\section*{Inverted doublet states: a wrong reading of the Hill--Van Vleck formula}

\subsection*{Model and conventions}

Take one vibrational level of a diatomic molecule with spin $S=1/2$ and orbital projection $L_z=\Lambda\ge1$ on the axis $z$. Angular momenta are in units of $\hbar$, energies in wavenumbers. Case (a) basis states have $S_z=\Sigma=\pm1/2$ and $J_z=\Omega=\Lambda+\Sigma$, with $J\ge\Omega$.

Premises: a rigid rotor with $B>0$, a spin--orbit constant $A$, and no spin--rotation term, hyperfine term or coupling to other electronic states. The constant $B\langle L_x^2+L_y^2\rangle$ is absorbed in the energy zero:
\begin{equation}
H=AL_zS_z+B\left[(J_x-S_x)^2+(J_y-S_y)^2\right].
\label{eq:H}
\end{equation}
States with all projections reversed form an identical, uncoupled copy; we treat one copy.

Write $Y=A/B$ and $x=J+1/2$. The state is regular for $A>0$ and inverted for $A<0$. The Hill--Van Vleck formula, derived below, is
\begin{equation}
F_{1,2}(J)=B\left[x^2-\Lambda^2\mp\frac X2\right],\qquad
X=\sqrt{4x^2+Y(Y-4)\Lambda^2}.
\label{eq:HVV}
\end{equation}
The upper sign belongs to $F_1$ and $X\ge0$, so $F_1$ is the lower root at each $J$.

Setting: the OH radical of a process plasma, state $\mathrm{X}\,{}^2\Pi$, with $\Lambda=1$ and the given ratio $Y=-7.5$. We assume $B=20\ \mathrm{cm^{-1}}$, so values in $\mathrm{cm^{-1}}$ are the model's.

\subsection*{The attempt (wrong)}

Aim: the ground level and the first rotational line of its ladder.

Step 1. Regroup the radicand:
\begin{equation}
X^2=\Lambda^2(Y-2)^2+4(x^2-\Lambda^2).
\label{eq:regroup}
\end{equation}

Step 2. For large $|Y|$ drop the second term and take the root:
\begin{equation}
X\approx\Lambda(Y-2)\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}

Step 3. Then $F_1\approx B(x^2-\Lambda^2+\Lambda)-A\Lambda/2$. The last term is the spin--orbit energy $A\Lambda\Sigma$ for $\Sigma=-1/2$. The attempt therefore calls $F_1$ the $\Omega=1/2$ ladder and $F_2$ the $\Omega=3/2$ ladder.

Step 4. With $J\ge\Omega$, it starts $F_1$ at $J=1/2$ and $F_2$ at $J=3/2$. The full formula \eqref{eq:HVV} gives
\begin{equation}
F_1(1/2)=-4.75\,B,\qquad
\tilde\nu_{\mathrm{wrong}}=F_1(3/2)-F_1(1/2)=2.69\,B.
\label{eq:wrong}
\end{equation}

Wrong answer: the ground level is ${}^2\Pi_{1/2}$, $J=1/2$, and its first line lies at $53.9\ \mathrm{cm^{-1}}$.

\subsection*{The symptom}

\emph{The level lies too low.} The bracket in \eqref{eq:H} is a sum of squares of Hermitian operators, so its expectation value is non-negative. Every eigenvalue therefore obeys
\begin{equation}
E\ge-\frac{\Lambda|A|}{2}=-3.75\,B.
\label{eq:bound}
\end{equation}
The ground level claimed in \eqref{eq:wrong} lies below this bound by $B$. It would need a negative rotational energy.

\emph{Its projection exceeds its angular momentum.} For a nondegenerate level at fixed $J$, the Hellmann--Feynman theorem gives $\partial E/\partial A=\langle L_zS_z\rangle=\Lambda\langle\Sigma\rangle$. Differentiating \eqref{eq:HVV} at fixed $B$,
\begin{equation}
\frac{\partial F_1}{\partial A}=-\frac{\Lambda^2(Y-2)}{2X}.
\label{eq:HF}
\end{equation}
At $\Lambda=1$ and $J=1/2$, equation \eqref{eq:regroup} gives $X=|Y-2|$. For $Y<2$ the slope is then $+1/2$, whereas $\Omega=1/2$ requires $-1/2$. The supposed level would have $\langle\Omega\rangle=3/2$ with $J=1/2$, and no such state exists.

\subsection*{The faulty line}

Equation \eqref{eq:fault} uses $\sqrt{u^2}=u$ for a negative $u$. It should read
\begin{equation}
X\approx\Lambda|Y-2|.
\end{equation}
For $Y<2$ this gives $F_1\approx B(x^2-\Lambda^2-\Lambda)+A\Lambda/2$, which belongs to $\Sigma=+1/2$. The index of $F_{1,2}$ orders the energies; the value of $\Omega$ has to come from the eigenvector.

\subsection*{Mended derivation}

\emph{Matrix.} With $J_\pm=J_x\pm iJ_y$ and $S_\pm=S_x\pm iS_y$, equation \eqref{eq:H} becomes
\begin{equation}
H=AL_zS_z+B\left[\mathbf J^2-J_z^2+\mathbf S^2-S_z^2\right]-B\,(J_+S_-+J_-S_+).
\end{equation}
In the molecular frame $J_+$ lowers $\Omega$ and $S_-$ lowers $\Sigma$, so the last term conserves $\Lambda$. Choose phases that make the ladder matrix elements positive. The diagonal and off-diagonal elements are
\begin{align}
H_{\Omega\Omega}&=A\Lambda\Sigma+B\left[J(J+1)-\Omega^2+\tfrac12\right],\label{eq:diag}\\
H_{\Lambda-1/2,\,\Lambda+1/2}&=-B\sqrt{J(J+1)-(\Lambda-\tfrac12)(\Lambda+\tfrac12)}.
\end{align}
Use $J(J+1)=x^2-1/4$ and order the basis as $\Omega=\Lambda-1/2,\ \Lambda+1/2$. For $J\ge\Lambda+1/2$,
\begin{equation}
\frac HB=(x^2-\Lambda^2)\,\mathbf 1+M,\qquad
M=\begin{pmatrix}-\Lambda(Y-2)/2&-\sqrt{x^2-\Lambda^2}\\ -\sqrt{x^2-\Lambda^2}&\Lambda(Y-2)/2\end{pmatrix}.
\end{equation}

\emph{Energies.} $M$ is traceless, and $M^2=(X^2/4)\,\mathbf 1$ by \eqref{eq:regroup}. Its eigenvalues are $\mp X/2$, which proves \eqref{eq:HVV} for $J\ge\Lambda+1/2$.

\emph{Eigenvectors.} The projector on the $F_1$ state is $\mathbf 1/2-M/X$. Its first diagonal element is the weight of $\Omega=\Lambda-1/2$ in $F_1$:
\begin{equation}
w=\frac12\left[1+\frac{\Lambda(Y-2)}{X}\right].
\label{eq:w}
\end{equation}
The same component has weight $1-w$ in $F_2$. For $Y>2$, $w>1/2$ and $F_1$ is mainly $\Omega=\Lambda-1/2$. For $Y<2$, which includes every inverted state, $w<1/2$ and $F_1$ is mainly $\Omega=\Lambda+1/2$. At fixed $Y$, $w\to1/2$ as $J\to\infty$.

\emph{The unpaired level.} At $J=\Lambda-1/2$ the condition $J\ge\Omega$ leaves one basis state, $\Omega=\Lambda-1/2$. From \eqref{eq:diag},
\begin{equation}
E_0=-\frac{B\Lambda(Y-2)}{2}.
\label{eq:lone}
\end{equation}
Here $X=\Lambda|Y-2|$, so $E_0$ equals the root $F_1$ for $Y>2$ and the root $F_2$ for $Y<2$. We name the level after that root and discard the other. The attempt kept the spurious root.

The plot below shows, for $\Lambda=1$ and in units of $B$, how the true $J=1/2$ level $E_0$, the root $F_1(1/2)$, the level $F_1(3/2)$ and the bound \eqref{eq:bound} depend on $Y$. The root coincides with $E_0$ for $Y\ge2$, but turns away from it at $Y=2$ and lies below the bound by $B$ for every inverted state, including OH at $Y=-7.5$. The two true levels respect the bound and cross at $Y=0$, so that $F_1(3/2)$ is the lower one for $Y<0$.

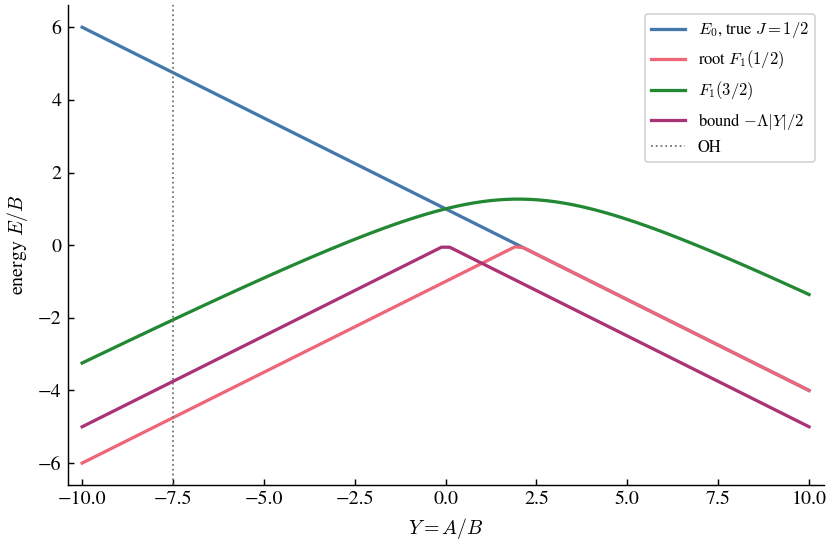

\emph{Case (a).} For $\Lambda|Y-2|\gg2\sqrt{x^2-\Lambda^2}$, expand $X$ to first order in $x^2-\Lambda^2$. Labelled by $\Omega$, the result holds for either sign of $Y-2$:
\begin{equation}
E_{\Omega=\Lambda\mp1/2}\approx\mp\frac{B\Lambda(Y-2)}{2}
+B\left[1\mp\frac{1}{\Lambda(Y-2)}\right](x^2-\Lambda^2).
\end{equation}

\emph{Case (b).} At $Y=0$ and $Y=4$, $X=2x$ and
\begin{equation}
F_{1,2}=B\left[N(N+1)-\Lambda^2\right],\qquad N=J\mp\tfrac12.
\end{equation}
At $Y=0$, $N$ is the quantum number of $\mathbf J-\mathbf S$. At $Y=4$ the weights $w$ and $1-w$ are interchanged relative to $Y=0$, and $N$ is a formal label; the unpaired level there takes $N=\Lambda-1$.

\subsection*{Size of the error at $Y=-7.5$}

Equations \eqref{eq:HVV}, \eqref{eq:w} and \eqref{eq:lone} give:

\begin{center}
\begin{tabular}{cccc}
\hline
$J$ & $F_1/B$ & $F_2/B$ & weight $w$ of $\Omega=1/2$ in $F_1$\\
\hline
$1/2$ & no level & $4.75$ & no level\\
$3/2$ & $-2.06$ & $8.06$ & $0.030$\\
$5/2$ & $2.47$ & $13.53$ & $0.070$\\
$7/2$ & $8.87$ & $21.13$ & $0.112$\\
\hline
\end{tabular}
\end{center}

\emph{Levels.} For $J\ge3/2$ the attempt has the right energies with interchanged $\Omega$ labels. It puts the $J=1/2$ level too low by $B|Y-2|=190\ \mathrm{cm^{-1}}$.

Since $X>1$, the slope $\partial F_1/\partial x=2Bx(1-1/X)$ is positive. The ground level is thus $F_1(3/2)$, which respects \eqref{eq:bound} and is $97.0\,\%$ ${}^2\Pi_{3/2}$. The $J=1/2$ level lies $136\ \mathrm{cm^{-1}}$ above it.

\emph{First line.} The ground ladder starts with $J=5/2\leftarrow3/2$:
\begin{equation}
\tilde\nu=F_1(5/2)-F_1(3/2)=4.53\,B=90.6\ \mathrm{cm^{-1}}.
\end{equation}
The attempt is too low by $36.7\ \mathrm{cm^{-1}}$, or $40.5\,\%$; the percentage is independent of $B$. It also misses the first interval of the true $\Omega=1/2$ ladder, $F_2(3/2)-F_2(1/2)=66.1\ \mathrm{cm^{-1}}$.

\emph{Infrared intensity.} Take a vibrational band with the same $Y$ in both vibrational levels. Let its transition dipole be independent of $J$ and $\Omega$ and lie along the axial unit vector $\mathbf n$. At fixed $J$ the projection theorem replaces $\mathbf n$ by $\mathbf J\,J_z/[J(J+1)]$. Square the matrix element and sum over the magnetic sublevels of both states and the three polarisations. The rotational strength of the Q line $F_1(J)\to F_1(J)$ is
\begin{equation}
\mathcal S_Q=\frac{2J+1}{J(J+1)}\,\langle\Omega\rangle^2,\qquad
\langle\Omega\rangle=\Lambda+\tfrac12-w.
\end{equation}
At $J=3/2$, $\langle\Omega\rangle=1.47$ and $\mathcal S_Q=2.30$. Setting $\Omega=1/2$ for $F_1$ gives $0.267$, so the slip makes this line too weak by a factor of $8.6$.